Appendix. The Rogers–Young and HMSA closures

A.1 Premises and conventions

Consider a classical, homogeneous, isotropic one-component fluid in a single phase, at number density ρ and temperature T, with β = 1/(kT) and k Boltzmann's constant. The particles interact through a central pair potential v(r) that is repulsive at short distance and decays faster than r⁻³. Write g(r) for the radial distribution function, h = g − 1 for the total correlation function and c(r) for the direct correlation function. A star denotes three-dimensional convolution, a prime denotes a derivative, and radial integrals run from 0 to ∞ unless limits are shown. The Ornstein–Zernike equation gives the indirect correlation function γ:

γ ≡ h − c = ρ c∗h.   (A1)

A closure is a second relation between h and c. To construct one, fix a particle at the origin. By Percus's test-particle theorem, the other particles form an inhomogeneous fluid in the external potential v(r), with density n(r) = ρg(r). The equilibrium condition of classical density functional theory at fixed chemical potential is

n(r) = ρ exp[−βv(r) + D(r)].

Here D(r) is the change of −βδFₑₓ/δn(r) on going from the uniform density ρ to n, and Fₑₓ is the excess free-energy functional.

Assume that Fₑₓ has a functional Taylor expansion in δn = n − ρ = ρh. The second functional derivative of −βFₑₓ in the uniform fluid is c, so the first-order term of D is ρ c∗h = γ. The sum of all higher terms defines the bridge function B = D − γ, with the sign convention

g = exp(−βv + γ + B).   (A2)

A.2 The Rogers–Young closure

The cavity function y = g exp(βv) = exp(D) has the expansion y = 1 + γ + O(δn²). Let Φ be a smooth function with Φ(1) = 0 and Φ′(1) = 1. By the chain rule,

Φ(y) = γ + O(δn²).

The closure premise is to discard the remainder and set Φ(y) = γ. Different choices of Φ discard different remainders. The choice Φ = y − 1 gives the Percus–Yevick (PY) closure, and Φ = ln y gives the hypernetted-chain (HNC) closure:

PY: g = exp(−βv)(1 + γ),   HNC: g = exp(−βv + γ).   (A3)

To join them, choose the family

Φ(y) = (1/f) ln[1 + f(y − 1)],   0 < f ≤ 1.

Each member is defined for y > 0 and has Φ(1) = 0. Its derivative 1/[1 + f(y − 1)] equals 1 at y = 1, as required. The equation Φ(y) = x gives 1 + f(y − 1) = exp(fx), whose solution is y = Y(f, x) with

Y(f, x) = 1 + [exp(fx) − 1]/f = 1 + x + fx²/2 + f²x³/6 + …   (A4)

The series shows that Y → 1 + x as f → 0, which defines Y(0, x), and the closed form shows that Y(1, x) = exp(x).

The expansion in δn is made separately at each point r, so f may depend on r. As a further premise take

f(r) = 1 − exp(−αr),   (A5)

where α ≥ 0 is an inverse length. Setting x = γ gives the Rogers–Young (RY) closure,

g = exp(−βv) {1 + [exp(fγ) − 1]/f}.   (A6)

It tends to PY for f → 0 and to HNC for f → 1. At fixed α it therefore takes the PY form for αr ≪ 1 and the HNC form for αr ≫ 1. At fixed r > 0 it passes from PY to HNC as α runs from 0 to ∞.

A.3 The implied bridge function

Comparison of (A6) with (A2) gives B = W(f, γ), where

W(f, x) = ln Y(f, x) − x.   (A7)

The logarithm requires Y > 0. For 0 < f < 1 this means exp(fx) > 1 − f, or x > ln(1 − f)/f, a threshold that tends to −1 as f → 0 and to −∞ as f → 1.

For small x put u = Y − 1 in ln(1 + u) = u − u²/2 + u³/3 − …. From (A4), u² = x² + fx³ + O(x⁴) and u³ = x³ + O(x⁴). The linear term cancels in (A7), the coefficient of x² is f/2 − 1/2, and that of x³ is f²/6 − f/2 + 1/3. Factorising the last coefficient gives

B = −(1 − f)γ²/2 + (1 − f)(2 − f)γ³/6 + O(γ⁴).   (A8)

At leading order the RY bridge function is thus the PY term −γ²/2 multiplied by 1 − f = exp(−αr).

Bounds that do not require small x follow from the representation Y = 1 + ∫₀ˣ exp(ft) dt. Differentiation with respect to f gives

∂W/∂f = (1/Y) ∫₀ˣ t exp(ft) dt.   (A9)

The integral is positive for x > 0. It is also positive for x < 0, because both the integrand and the direction of integration change sign. Hence Y increases with f, so that 1 + x ≤ Y ≤ exp(x) and W ≤ 0. For a given function γ, the RY value of g lies between the PY and HNC values.

Finally, ∂Y/∂x = exp(fx) = 1 + f(Y − 1), so that

∂W/∂x = [1 + f(Y − 1)]/Y − 1 = −(1 − f)(Y − 1)/Y.   (A10)

This derivative is negative for x > 0 and f < 1.

A.4 Attractive forces and the HMSA closure

Split the potential into a repulsive and an attractive part, v = vᵣ + vₐ. Suppose that v falls to a single minimum −ε at r = rₘ and then rises monotonically to zero. The Weeks–Chandler–Andersen (WCA) split is

vᵣ = v + ε,  vₐ = −ε   for r ≤ rₘ,
vᵣ = 0,  vₐ = v   for r > rₘ.   (A11)

Removing the Boltzmann factor of the repulsive part from (A2) leaves

g exp(βvᵣ) = exp(D − βvₐ).

Now count both δn and βvₐ as first-order quantities. The chain rule gives Φ(g exp(βvᵣ)) = γ − βvₐ plus terms of second and higher order in the two together. Discarding those terms and inverting with (A4) gives the hybrid mean spherical approximation (HMSA),

g = exp(−βvᵣ) {1 + [exp(f(γ − βvₐ)) − 1]/f}.   (A12)

This is (A6) with v replaced by vᵣ and γ by γ − βvₐ. The function γ is that of the full fluid and still obeys (A1). For vₐ = 0, (A12) reduces to RY.

At f = 1 the right side of (A12) is exp(−βvᵣ − βvₐ + γ), which is HNC for the full potential, independent of the split. For f → 0 it becomes the soft mean spherical approximation (soft MSA),

g = exp(−βvᵣ)(1 + γ − βvₐ).   (A13)

Substituting 1 + γ = g − c in (A13) and solving for c gives

c = −βvₐ + [1 − exp(βvᵣ)] g.

For r > rₘ the bracket vanishes, leaving the mean spherical relation c = −βv. Where vᵣ becomes infinite, (A13) gives the core condition g = 0. The HMSA therefore joins the soft MSA to HNC.

Writing (A12) as g = exp(−βv + γ) Y(f, x) exp(−x), with x = γ − βvₐ, identifies its bridge function:

B = W(f, γ − βvₐ) = −(1 − f)(γ − βvₐ)²/2 + O((γ − βvₐ)³).   (A14)

The bounds of Section A.3 carry over with this value of x.

A.5 The consistency condition for α

The pressure P follows from the virial theorem and from the compressibility theorem:

βP/ρ = 1 − (2π/3) βρ ∫ r³ v′ g dr,   (A15)

β ∂P/∂ρ = 1 − 4πρ ∫ r² c dr.   (A16)

The last premise is that α be chosen to make the two routes give the same isothermal compressibility. Multiply (A15) by ρ, differentiate at fixed T and, by convention, at fixed α, and equate the result to (A16):

(β/6) ∂/∂ρ [ρ² ∫ r³ v′ g dr] = ρ ∫ r² c dr.   (A17)

Equations (A1), (A5) and (A17), together with (A6) or (A12), form a closed system for g, c and α. To examine it at low density, assume that the solutions have power series in ρ and write βP = ρ + a₂ρ² + a₃ρ³ + a₄ρ⁴ + …. Superscripts v and c will distinguish the virial and compressibility routes.

For RY, (A1) gives γ = ργ₁ + O(ρ²), where γ₁ = m∗m and m = exp(−βv) − 1 is the Mayer function. Since f first enters (A4) in the quadratic term, g and c agree with PY through order ρ. By (A1), γ then agrees with PY through order ρ². The leading departures of g and of c = g − 1 − γ from PY are consequently equal:

Δg = Δc = ρ² exp(−βv) f γ₁²/2.   (A18)

For hard spheres of diameter d this can be evaluated explicitly. Put b = 2πd³/3, η = bρ/4 and ξ = r/d. The function γ₁ is the overlap volume of two spheres of radius d whose centres are a distance r apart. It equals b(4 + ξ)(2 − ξ)²/8 for ξ ≤ 2 and vanishes beyond. The Wertheim–Thiele solution of the PY equation gives, for the virial and compressibility routes respectively,

βP/ρ = (1 + 2η + 3η²)/(1 − η)² = 1 + 4η + 10η² + 16η³ + …,
βP/ρ = (1 + η + η²)/(1 − η)³ = 1 + 4η + 10η² + 19η³ + ….

The routes agree in a₂ and a₃, so (A17) first constrains a₄.

For hard spheres the derivative of exp(−βv) is δ(r − d), and (A15) becomes βP/ρ = 1 + bρg(d⁺). Inserting (A18) with γ₁(d) = 5b/8 gives

a₄ᵛ/b³ = 1/4 + (25/128)[1 − exp(−αd)].   (A19)

The ρ³ term of (A16) is 4a₄ᶜρ³, so (A18) changes a₄ᶜ by −(π/2) ∫ r² f γ₁² dr, taken over r > d. With d³ = 3b/(2π),

a₄ᶜ/b³ = 19/64 − (3/256) ∫₁² [1 − exp(−αdξ)] ξ²(4 + ξ)²(2 − ξ)⁴ dξ.   (A20)

As α increases from zero, (A19) rises monotonically from 1/4 towards 57/128, while (A20) falls monotonically from 19/64. Because 1/4 < 19/64 < 57/128, the two cross once. The RY condition thus has a unique finite root at this order, αd = 0.170, where a₄ = 0.281 b³.

A.6 The HMSA at vanishing density

As ρ → 0, γ vanishes, and the bridge function of Section A.1 vanishes with δn, so that (A2) gives g = exp(−βv). The HMSA instead retains the argument s(r) = −βvₐ(r):

g₀ = exp(−βvᵣ) Y(f, s) = exp(−βv + B₀),   B₀ = W(f, s).   (A21)

In this limit c = g₀ − 1, and (A15) and (A16) give

a₂ᵛ = −(2π/3) β ∫ r³ v′ g₀ dr,   a₂ᶜ = −2π ∫ r² (g₀ − 1) dr.   (A22)

Integrate the second expression by parts. The boundary terms vanish because g₀ − 1 decays faster than r⁻³, leaving a₂ᶜ = (2π/3) ∫ r³ g₀′ dr. Since g₀′ = g₀(−βv′ + B₀′),

a₂ᶜ − a₂ᵛ = (2π/3) ∫ r³ g₀ B₀′ dr,   B₀′ = (∂W/∂f) f′ + (∂W/∂x) s′.   (A23)

For the WCA split s > 0 and s′ ≤ 0, while (A5) gives f′ ≥ 0. By (A9) and (A10), neither term of B₀′ is negative, and for finite α the second is positive where v rises. Therefore a₂ᶜ > a₂ᵛ for every finite α.

At first order in ρ, (A17) consequently has no finite root for the HMSA with this split. It is satisfied in the limit α → ∞, where g₀ tends to exp(−βv) and both routes give the second virial coefficient of the potential, a₂ = −2π ∫ r² m dr.

A.7 Numerical illustration: Lennard-Jones methane

Model methane by the Lennard-Jones potential

v(r) = 4ε[(σ/r)¹² − (σ/r)⁶],

with the assumed round parameters ε/k = 150 K and σ = 0.37 nm. The results below belong to this model. The WCA split is made at rₘ = σ·2^(1/6) = 0.415 nm. Take T = 300 K and ρ → 0, so that the argument of Y at the minimum is s(rₘ) = βε = 0.50.

The table follows the interpolation from the soft MSA (ασ = 0) to HNC (ασ → ∞). The values of f, g₀ and B₀ are taken at rₘ from (A5) and (A21), and L = −(1 − f)(βε)²/2 is the leading term of (A14) there. The coefficients a₂ᵛ and a₂ᶜ come from quadrature of (A22) and are multiplied by Avogadro's number to give cm³/mol.

ασ     f        g₀       B₀         L          a₂ᵛ       a₂ᶜ
0      0        1.500    -0.0945    -0.1250    -46.23    -27.30
1/2    0.429    1.558    -0.0568    -0.0713    -44.36    -32.71
1      0.675    1.595    -0.0333    -0.0407    -42.95    -35.89
2      0.894    1.630    -0.0111    -0.0132    -41.29    -38.76
4      0.989    1.647    -0.0012    -0.0014    -40.28    -39.96
∞      1        1.649    0          0          -40.10    -40.10

The value g₀(rₘ) rises from 1 + βε to exp(βε), as (A9) requires. In each row with finite α, the leading term L has the sign of B₀ and a larger magnitude, and the two routes bracket the model's second virial coefficient, -40.10 cm³/mol. The positive gap (A23) between the routes falls from 18.9 cm³/mol in the soft MSA to 7.05 cm³/mol at ασ = 1 and 0.32 cm³/mol at ασ = 4, and it vanishes in the HNC limit.

The plot below shows a₂ᶜ and a₂ᵛ from (A22) as continuous functions of ασ for the same model at T = 300 K. Starting from their soft MSA values, the compressibility route approaches the model's second virial coefficient from above and the virial route approaches it from below. The two curves draw together without crossing, in agreement with the result of Section A.6 that (A17) has no finite root at this order.

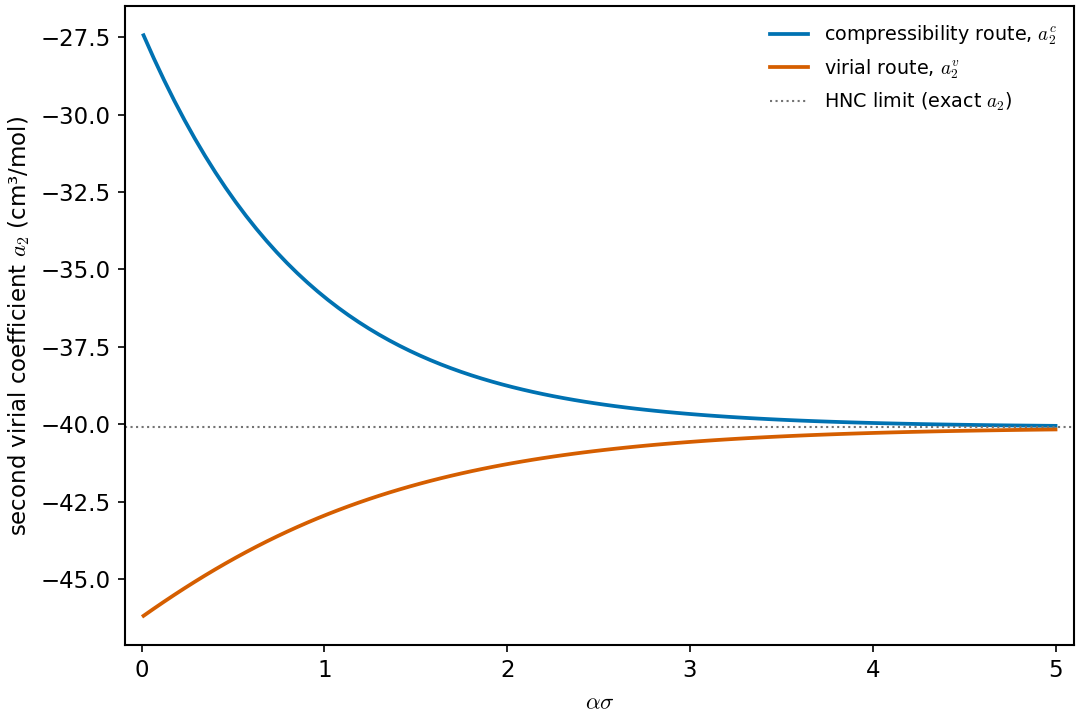

